# Activation-energy bias from ignored self-heating

An electromigration test holds a metal line at a fixed current density $j$ in an oven at temperature $T_0$ and records the time to failure. The current heats the line to a temperature $T$ above $T_0$. If the logarithm of the lifetime is plotted against $1/T_0$ in place of $1/T$, the slope gives an apparent activation energy $E_{\mathrm{app}}$ instead of the true one, $E$. Under the premises below,

$$E_{\mathrm{app}}=E\left(\frac{T_0}{T}\right)^2\frac{dT}{dT_0},\qquad \frac{dT}{dT_0}=\frac{1}{1-bj^2},$$

where the constant $b$ is the product of the line's thermal resistance for unit length, its cross-section and the temperature slope of its resistivity.

## Premises and conventions

Temperatures are absolute, and $k$ is Boltzmann's constant.

**P1. Lifetime law.** The failure time $t_f$ of a line follows Black's law at the temperature of the line,

$$t_f=\xi\,A\,j^{-n}\exp\left(\frac{E}{kT}\right).$$

The quantities $A$, $n$ and $E>0$ are constants. The positive random factor $\xi$ is drawn independently for each line. Its logarithm has mean zero and variance $\sigma^2$, and its distribution does not depend on $j$ or $T$.

**P2. Uniform line.** The line has a constant cross-section $S$ and carries a uniform direct current density $j>0$. Its temperature is uniform over the cross-section and along the length, and no heat leaves through its ends. The heating is that of the undamaged line up to the moment of failure.

**P3. Linear resistivity.** With $\rho_r$ the resistivity at a reference temperature $T_r$ and a constant slope $\rho'>0$,

$$\rho(T)=\rho_r+\rho'(T-T_r)=\rho'(T+\theta),\qquad \theta=\frac{\rho_r}{\rho'}-T_r. \tag{1}$$

The offset $\theta$ may have either sign. The resistivity is positive at every temperature considered, so $T_0+\theta>0$.

**P4. Constant thermal resistance.** The line loses heat to a sink held at the oven temperature. The power lost per unit length is $(T-T_0)/R_{\mathrm{th}}$. The constant $R_{\mathrm{th}}>0$ has the unit K m/W and is the same for all lines.

**P5. Test protocol.** The same $j$ is applied at every oven temperature. Each line spends its whole life at its steady temperature.

We define the typical lifetime $\tau$ by $\ln\tau=\langle\ln t_f\rangle$, where the brackets denote the expectation over lines. We also write

$$\beta=\frac{1}{kT},\qquad \beta_0=\frac{1}{kT_0}.$$

Taking the logarithm of P1 and averaging gives

$$\ln\tau=\ln A-n\ln j+E\beta . \tag{2}$$

Any quantile of $t_f$, such as the median, is $\tau$ times the corresponding quantile of $\xi$. That factor is a constant by P1, so the slopes derived for $\tau$ hold for every quantile.

The apparent activation energy is defined as the local slope of the plot against oven temperature:

$$E_{\mathrm{app}}\equiv\left(\frac{\partial\ln\tau}{\partial\beta_0}\right)_j=k\left(\frac{\partial\ln\tau}{\partial(1/T_0)}\right)_j. \tag{3}$$

All derivatives with respect to $T_0$ or $\beta_0$ below are taken at fixed $j$.

## Step 1. The temperature of the line

The Joule power per unit volume is $j^2\rho(T)$, so the power generated per unit length is $j^2S\rho(T)$. Let $c>0$ be the heat capacity of the line per unit length and $t$ the time. Conservation of energy with P2 and P4 reads

$$c\,\frac{dT}{dt}=j^2S\rho(T)-\frac{T-T_0}{R_{\mathrm{th}}}.$$

Multiply by $R_{\mathrm{th}}$, insert (1) and define

$$b=R_{\mathrm{th}}S\rho',\qquad x=bj^2 .$$

The constant $b$ has the unit m⁴/A², so $x$ is a pure number. It does not depend on $T_0$, because $R_{\mathrm{th}}$, $S$, $\rho'$ and $j$ do not. The heat balance becomes

$$R_{\mathrm{th}}c\,\frac{dT}{dt}=x(T+\theta)-(T-T_0). \tag{4}$$

In the steady state the left side vanishes. Collecting the terms in $T$ gives $(1-x)T=T_0+x\theta$, and therefore

$$T=\frac{T_0+x\theta}{1-x},\qquad T-T_0=\frac{x\,(T_0+\theta)}{1-x}. \tag{5}$$

Adding $\theta$ to the first form gives $T+\theta=(T_0+\theta)/(1-x)$. By (1) this is a statement about the resistivity:

$$\rho(T)=\frac{\rho(T_0)}{1-x}. \tag{6}$$

These equations fix the allowed range of current. At $x=1$ the steady balance would require $T_0+\theta=0$, which P3 excludes. For $x>1$, equation (6) would require a negative resistivity, which P3 also excludes. A steady state therefore requires

$$x<1,\qquad\text{that is,}\qquad j<j_c=b^{-1/2}.$$

In this range the steady state is stable. To see this, add a deviation $u$ to the steady temperature in (4). The steady terms cancel and leave

$$R_{\mathrm{th}}c\,\frac{du}{dt}=-(1-x)\,u,$$

so the deviation decays exponentially. From here on we take $0<x<1$. Equation (5) then gives $T>T_0$, and also $T_0+x\theta=(1-x)T>0$.

Differentiating (5) with respect to the oven temperature gives

$$\frac{dT}{dT_0}=\frac{1}{1-x}=\frac{1}{1-bj^2}. \tag{7}$$

This derivative exceeds 1 because the heating feeds back on itself. Raising the oven by $\delta T_0$ at unchanged power raises the line by the same amount. The resistivity then grows by $\rho'\delta T_0$, and the added power raises the line by a further $R_{\mathrm{th}}j^2S\rho'\delta T_0=x\,\delta T_0$. That rise adds $x^2\delta T_0$, and so on. The geometric series $1+x+x^2+\dots$ sums to (7).

## Step 2. The slope of the plot

At fixed $j$ the first two terms of (2) are constant, so the oven temperature acts on the lifetime through $\beta$ alone. Definition (3) gives

$$E_{\mathrm{app}}=E\,\frac{d\beta}{d\beta_0}=E\,\frac{d\beta}{dT}\,\frac{dT}{dT_0}\,\frac{dT_0}{d\beta_0}.$$

The outer two derivatives follow from the definitions of $\beta$ and $\beta_0$:

$$\frac{d\beta}{dT}=-\frac{1}{kT^2},\qquad \frac{dT_0}{d\beta_0}=-kT_0^2 .$$

In their product the two minus signs and the two factors of $k$ cancel, which leaves

$$E_{\mathrm{app}}=E\left(\frac{T_0}{T}\right)^2\frac{dT}{dT_0}. \tag{8}$$

This step used neither P3 nor P4. Equation (8) therefore holds for any differentiable relation between the steady line temperature and the oven temperature. With P3 and P4 we may insert (7), and then eliminate $T$ with (5):

$$\boxed{\;\frac{E_{\mathrm{app}}}{E}=\left(\frac{T_0}{T}\right)^2\frac{1}{1-bj^2}=\frac{(1-x)\,T_0^2}{(T_0+x\theta)^2}\;} \tag{9}$$

Equation (9) is valid under P1 to P5 with $bj^2<1$. The ratio contains neither $A$, $n$, $\sigma$ nor $E$. It is set by $x$ and $\theta/T_0$, and it tends to 1 as $j\to0$.

## Step 3. Sign and size of the bias

The two factors in (8) act in opposite directions. The factor $(T_0/T)^2$ is below 1, because a given temperature step changes $1/T$ less at a higher temperature. The factor $dT/dT_0$ is above 1, because the line's temperature step is larger than the oven's.

To find which prevails, subtract (9) from 1 and use the common denominator $(T_0+x\theta)^2$. The numerator is

$$(T_0+x\theta)^2-(1-x)T_0^2=2x\theta T_0+x^2\theta^2+xT_0^2,$$

so that

$$1-\frac{E_{\mathrm{app}}}{E}=\frac{x\left[T_0(T_0+2\theta)+x\theta^2\right]}{(T_0+x\theta)^2}. \tag{10}$$

If $\theta>-T_0/2$, the square bracket is positive for every allowed $x$, and **the plot against oven temperature underestimates the activation energy**. The condition can be restated with the logarithmic slope of the resistivity at the oven temperature,

$$\gamma=\frac{T_0\,\rho'}{\rho(T_0)}=\frac{T_0}{T_0+\theta}.$$

Since $T_0+\theta>0$, the inequality $\theta>-T_0/2$ is equivalent to $\gamma<2$. If instead $\gamma>2$, the term $T_0(T_0+2\theta)$ is negative. The bracket is then negative for sufficiently small $x$, and the plot overestimates $E$.

For weak heating, expand the two factors of (8) in $x$:

$$\left(\frac{T_0}{T}\right)^2=1-2x\left(1+\frac{\theta}{T_0}\right)+O(x^2),\qquad \frac{dT}{dT_0}=1+x+O(x^2).$$

Their product is

$$\frac{E_{\mathrm{app}}}{E}=1-bj^2\left(1+\frac{2\theta}{T_0}\right)+O(x^2). \tag{11}$$

Unless $\theta=-T_0/2$, that is, unless $\gamma=2$, the leading bias is thus proportional to $j^2$. Treating the self-heating as a fixed temperature offset amounts to setting $dT/dT_0=1$. For $\theta=0$ that would give a leading relative shortfall of $2x$, twice the value $x$ given by (11).

## Step 4. The shape of the plot

The plot is curved to the extent that $E_{\mathrm{app}}$ changes with $T_0$. The logarithm of (9) is $\ln(1-x)+2\ln T_0-2\ln(T_0+x\theta)$, and its derivative is

$$\frac{d\ln E_{\mathrm{app}}}{d\ln T_0}=2-\frac{2T_0}{T_0+x\theta}=\frac{2x\theta}{T_0+x\theta}. \tag{12}$$

The denominator is positive, so $E_{\mathrm{app}}$ is a monotonic function of $T_0$. It rises with $T_0$ for $\theta>0$ and falls for $\theta<0$.

For $\theta=0$ the resistivity is proportional to $T$, and (5) gives $\beta=(1-x)\beta_0$. Equation (2) is then a straight line in $\beta_0$ with slope $E(1-x)$, however close $x$ is to 1. A straight Arrhenius plot is therefore no proof that the bias is absent.

## Step 5. Slopes from a finite set of ovens

Take two distinct oven temperatures $T_{0i}$ and $T_{0l}$, with line temperatures $T_i$ and $T_l$. By (2), the slope of the chord between the two points is

$$E_{il}=E\,\frac{\beta_i-\beta_l}{\beta_{0i}-\beta_{0l}}=E\,\frac{T_{0i}T_{0l}}{T_iT_l}\,\frac{T_l-T_i}{T_{0l}-T_{0i}}.$$

Equation (5) is linear in $T_0$, so the last fraction equals $1/(1-x)$ for any spacing of the ovens. Comparison with (9) gives

$$E_{il}=\frac{E}{1-x}\,\frac{T_{0i}T_{0l}}{T_iT_l}=\sqrt{E_{\mathrm{app}}(T_{0i})\,E_{\mathrm{app}}(T_{0l})}. \tag{13}$$

The chord slope is the geometric mean of the local slopes at its ends.

Now take $M\ge2$ distinct oven temperatures with $N$ lines at each, all run to failure. Let $y_i$ be the sample mean of $\ln t_f$ in oven $i$, and let a bar denote the average over the $M$ ovens. The least-squares slope of $y$ against $\beta_0$ is

$$\hat E=\frac{1}{Q_0}\sum_i(\beta_{0i}-\bar\beta_0)(y_i-\bar y),\qquad Q_0=\sum_i(\beta_{0i}-\bar\beta_0)^2. \tag{14}$$

For any two lists $p_i$ and $q_i$ of length $M$,

$$M\sum_i(p_i-\bar p)(q_i-\bar q)=\sum_{i<l}(p_i-p_l)(q_i-q_l),$$

because both sides expand to $M\sum_i p_iq_i-\left(\sum_i p_i\right)\left(\sum_i q_i\right)$. Apply this identity to the numerator and the denominator of (14). Then take the expectation, using $\langle y_i-y_l\rangle=E_{il}(\beta_{0i}-\beta_{0l})$. The expected fitted slope is

$$E_{\mathrm{fit}}\equiv\langle\hat E\rangle=\frac{\sum_{i<l}(\beta_{0i}-\beta_{0l})^2\,E_{il}}{\sum_{i<l}(\beta_{0i}-\beta_{0l})^2}. \tag{15}$$

This is an average of the chord slopes with positive weights. By (13) and the monotonic behaviour found in Step 4, $E_{\mathrm{fit}}$ lies between the values of $E_{\mathrm{app}}$ at the coldest and the hottest oven.

The scatter of $\hat E$ also follows from (14). The deviations $\beta_{0i}-\bar\beta_0$ sum to zero, so $\bar y$ drops out and each $y_i$ enters with the coefficient $(\beta_{0i}-\bar\beta_0)/Q_0$. By P1 the $y_i$ are independent, each with variance $\sigma^2/N$. The squared coefficients sum to $1/Q_0$, so the standard error is

$$s_0=\frac{\sigma}{\sqrt{NQ_0}}. \tag{16}$$

The standard error falls as $N^{-1/2}$, whereas (15) does not contain $N$. Testing more lines narrows the distribution of $\hat E$ around $E_{\mathrm{fit}}$ and leaves the bias $E_{\mathrm{fit}}-E$ unchanged.

## Step 6. Removing the bias

The correction can be obtained from the electrical resistance of the undamaged line, without knowing $R_{\mathrm{th}}$. Let $r_0(T_0)$ be the resistance in the limit of zero current, where $T=T_0$. Let $r_j(T_0)$ be the steady resistance at the test current in the same oven. The geometry is fixed by P2, so resistance is proportional to resistivity. Equations (6) and (7) give

$$\frac{r_j}{r_0}=\frac{1}{1-x}=\frac{dT}{dT_0}.$$

By P3 the resistance is linear in temperature with slope $dr_0/dT_0$, so $r_j-r_0=(T-T_0)\,dr_0/dT_0$. Solving this for $T$, and (8) for $E$, gives

$$T=T_0+\frac{r_j-r_0}{dr_0/dT_0},\qquad E=E_{\mathrm{app}}\left(\frac{T}{T_0}\right)^2\frac{r_0}{r_j}. \tag{17}$$

The second formula corrects a local slope. For a set of ovens, use the first formula to find each $T_i$ and fit the $y_i$ against $\beta_i$. By (2) every chord then has expected slope $E$, so this fit is unbiased. If the $T_i$ are known without error, its standard error is $s=\sigma/\sqrt{NQ}$, with $Q=\sum_i(\beta_i-\bar\beta)^2$.

## Step 7. The effect on an extrapolated lifetime

Suppose the uncorrected fit is used to predict the lifetime at an ambient temperature $T_{0u}$ and a current density $j_u<j_c$. We take P1 to P4 to hold there with the same constants, and we take $n$ to be known. The steady line temperature $T_u$ follows from (5) with $x=bj_u^2$. The corresponding inverse temperatures are $\beta_{0u}$ and $\beta_u$.

A least-squares line passes through the mean of its data points. By (2), the expected line thus has the height $\ln A-n\ln j+E\bar\beta$ at $\bar\beta_0$, and it has the slope $E_{\mathrm{fit}}$. Following it to $\beta_{0u}$ and rescaling the current from $j$ to $j_u$ gives

$$\ln\tau_{\mathrm{pred}}=\ln A-n\ln j_u+E\bar\beta+E_{\mathrm{fit}}(\beta_{0u}-\bar\beta_0).$$

The true value is $\ln\tau_u=\ln A-n\ln j_u+E\beta_u$. In the difference, $A$ and $n$ cancel. Adding and subtracting $E(\beta_{0u}-\bar\beta_0)$ separates three contributions:

$$\ln\frac{\tau_u}{\tau_{\mathrm{pred}}}=(E-E_{\mathrm{fit}})(\beta_{0u}-\bar\beta_0)+E(\bar\beta_0-\bar\beta)-E(\beta_{0u}-\beta_u). \tag{18}$$

The first term is the slope error multiplied by the distance of the extrapolation. It is positive when $E_{\mathrm{fit}}<E$ and the use temperature lies below all oven temperatures. The second term is positive because the tested lines were hotter than their ovens. The third term subtracts the effect of self-heating in use, and it vanishes as $j_u\to0$. When the first term is positive and $j_u$ is sufficiently small, the uncorrected prediction is therefore shorter than the true lifetime.

## Numerical illustration: a model Cu line in porous organosilicate

The model represents a Cu line of width $w$ and height $h$, separated from the heat sink by a porous organosilicate layer of thickness $d$ and thermal conductivity $\kappa$. All parameters in the following table are assumed, so the results describe the model and are not measured properties of either material.

| Assumed parameter | Value |
|---|---|
| Line width $w$ | 2000 nm |
| Line height $h$ | 200 nm |
| Dielectric thickness $d$ | 500 nm |
| Dielectric conductivity $\kappa$ | 0.2 W/(m K) |
| Reference temperature $T_r$ | 300 K |
| Resistivity $\rho_r$ | 2.5 × 10⁻⁸ Ω m |
| Resistivity slope $\rho'$ | 7 × 10⁻¹¹ Ω m/K |
| Activation energy $E$ | 0.9 eV |
| Standard deviation $\sigma$ of $\ln t_f$ | 0.3 |

We also assume that the heat flows straight down through the strip of dielectric beneath the line. By Fourier's law the loss per unit length is then $\kappa w(T-T_0)/d$. With $S=wh$ this gives

$$R_{\mathrm{th}}=\frac{d}{\kappa w},\qquad b=\frac{\rho' h d}{\kappa}.$$

The values are $R_{\mathrm{th}}$ = 1.25 K m/W and $b$ = 3.50 × 10⁻¹⁵ cm⁴/A², so $j_c$ = 1.69 × 10⁷ A/cm². Equation (1) gives $\theta$ = 57.1 K. This is positive, so by (10) the activation energy will be underestimated.

The test runs at $j$ = 5 × 10⁶ A/cm² in four ovens, with $N$ = 30 lines in each. Then $x$ = 0.0875, and $dT/dT_0=r_j/r_0$ = 1.096 in every oven. Equations (5) and (9) give the following values.

| $T_0$ (K) | $T$ (K) | $T-T_0$ (K) | $(T_0/T)^2$ | $E_{\mathrm{app}}$ (eV) |
|---|---|---|---|---|
| 525 | 580.8 | 55.8 | 0.8170 | 0.8058 |
| 550 | 608.2 | 58.2 | 0.8177 | 0.8065 |
| 575 | 635.6 | 60.6 | 0.8184 | 0.8072 |
| 600 | 663.0 | 63.0 | 0.8190 | 0.8077 |

The local slope changes by 0.24 % from the coldest oven to the hottest, so the plot is nearly straight. Its expected fitted slope from (15) is nevertheless $E_{\mathrm{fit}}$ = 0.807 eV, which is 10.4 % below the true 0.9 eV.

The standard error (16) is $s_0$ = 0.027 eV. The shortfall of 0.093 eV amounts to 3.5 standard errors. A fit against the line temperatures from (17) has the expected slope 0.9 eV, with a standard error of $s$ = 0.030 eV.

Finally, extrapolate to $T_{0u}$ = 375 K and $j_u$ = 5 × 10⁵ A/cm², where the line is 0.38 K above its surroundings. In (18) the slope error contributes 0.957, the heating during the test adds 1.779, and the heating in use subtracts 0.028. The total is $\ln(\tau_u/\tau_{\mathrm{pred}})$ = 2.708. The true typical lifetime of the model line is therefore 15.0 times the uncorrected prediction, and a factor of 2.60 in this ratio comes from the biased activation energy.

The plot below shows how this bias depends on the test current density, giving $E_{\mathrm{app}}/E$ and its two factors from (8) for the model line, with $\theta$ = 57.1 K, in the oven at $T_0$ = 525 K. The rise of $dT/dT_0$ only partly offsets the fall of $(T_0/T)^2$, so their product drops below 1 and reaches 0.895 at the test value $j$ = 5 × 10⁶ A/cm². The weak-heating form (11) follows the full result closely up to this current density and overstates the bias slightly at higher ones.

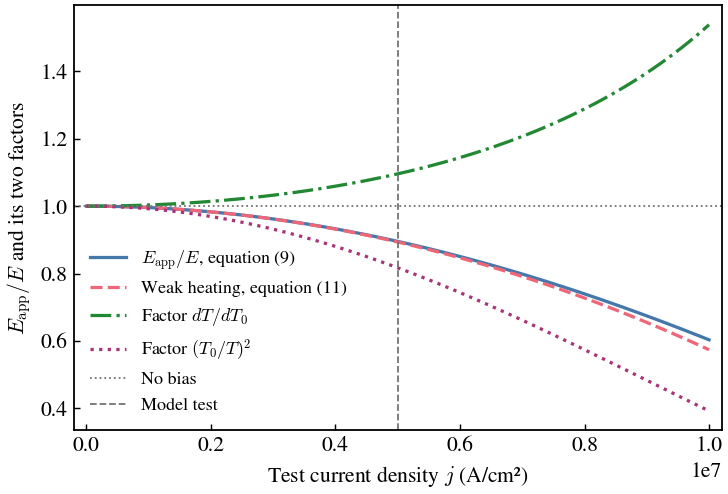

